# Finding a carrier density from the shape of a mobility curve

A mobility curve can depend on several unknowns at once. To separate them, divide the sample by a model and see how the ratio changes with temperature. Here the sample is itself computed, for electrons in a zinc-blende model crystal scattered only by the electric fields of sound waves (piezoelectric scattering). Its electron density $n_e$, the same at all temperatures, is to be found.

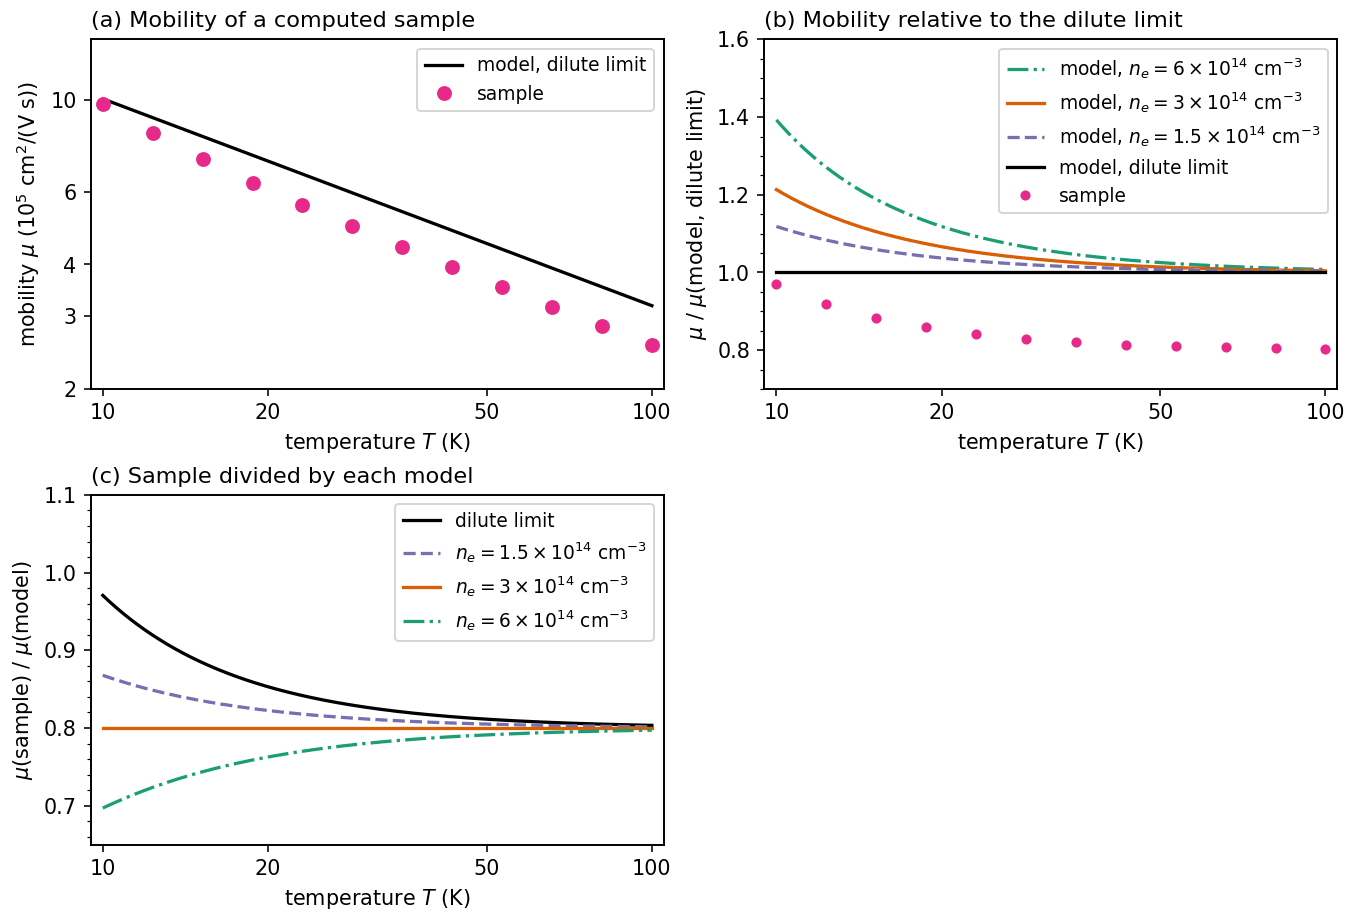

## Step 1: Compare slopes

In panel (a) both axes are logarithmic, so a power law is straight and a constant factor only moves a curve up or down. The black line is the model with too few electrons to matter to one another, the dilute limit, where $\mu \propto T^{-1/2}$. The magenta points start almost on it and drop away, then run nearly parallel to it at the hot end. No constant factor can do that. Something that depends on temperature is at work, mainly in the cold.

## Step 2: Learn what the unknown does to the shape

Electrons gather where a wave's potential attracts them and so weaken it. This screening reduces the scattering and raises the mobility. In panel (b) it lifts the model curves above 1, most strongly at low temperature.

Its strength depends on $n_e/T^2$. One factor $1/T$ arises because cold electrons rearrange more readily. The other arises because slower electrons are scattered by longer waves, which are screened best. Four times the density therefore has the same effect at twice the temperature. Check it: the blue dashed curve at 10 K and the teal curve at 20 K have the same height.

On a logarithmic temperature axis, then, a change of density slides the curve sideways. A change in the strength of the coupling between electrons and waves multiplies all heights by one factor. Two unknowns, two different movements: that is why the shape can tell them apart.

## Step 3: Estimate the density from two points

At 100 K all the model curves in (b) are close to 1, so the last magenta point gives the constant factor, about 0.80. The first point lies at about 0.97. Their quotient is

$$\frac{0.97}{0.80} \approx 1.21 .$$

This is the rise that screening must supply between 100 K and 10 K. Find the model curve in (b) that starts at this height; its legend entry gives the density.

The same sum explains the near-agreement at 10 K in panel (a). The sample comes closest to the dilute limit just where screening is strongest, because there the gain from screening almost makes up for the constant loss.

## Step 4: Test the whole range

Two points can always be matched by adjusting two unknowns. Panel (c) asks more: it divides the sample by each model at every temperature. With the right density only the constant factor remains, and the line is level. It need not lie at 1.

The other lines also show which way to correct a guess:

- **Rises towards the cold:** the model has too little screening, so raise $n_e$.
- **Falls towards the cold:** the model has too much, so lower $n_e$.

Look also at where the lines separate. Above 50 K they all lie within about 0.01 of their common value, 0.80. Data from that range alone would give the factor well and the density hardly at all. To find $n_e$, measure in the cold.

## Step 5: Interpret the height

If sample and model share the same electron mass $m$ and dielectric constant $\varepsilon$, a level ratio of 0.80 means that the sample scatters $1/0.80 = 1.25$ times as strongly. A larger piezoelectric constant or softer elastic constants could cause this, and the figure can't decide between them.

A different $m$ or $\varepsilon$ would affect both movements. The dilute mobility varies as $\varepsilon^2 m^{-3/2}$, the strength of screening as $n_e/(\varepsilon m T^2)$. If a heavier mass caused the whole loss, it would have to be $1.25^{2/3} \approx 1.16$ times the model's. The same shape would then require a density 16% higher than the one you read. Strictly, the shape fixes $n_e/(\varepsilon m)$, and the density follows once $\varepsilon$ and $m$ are known.

For a real crystal, other scattering must be included before this test is used. Impurities and other lattice vibrations bend the ratio too, and with parameters like these, piezoelectric scattering would not be the main limit at 100 K.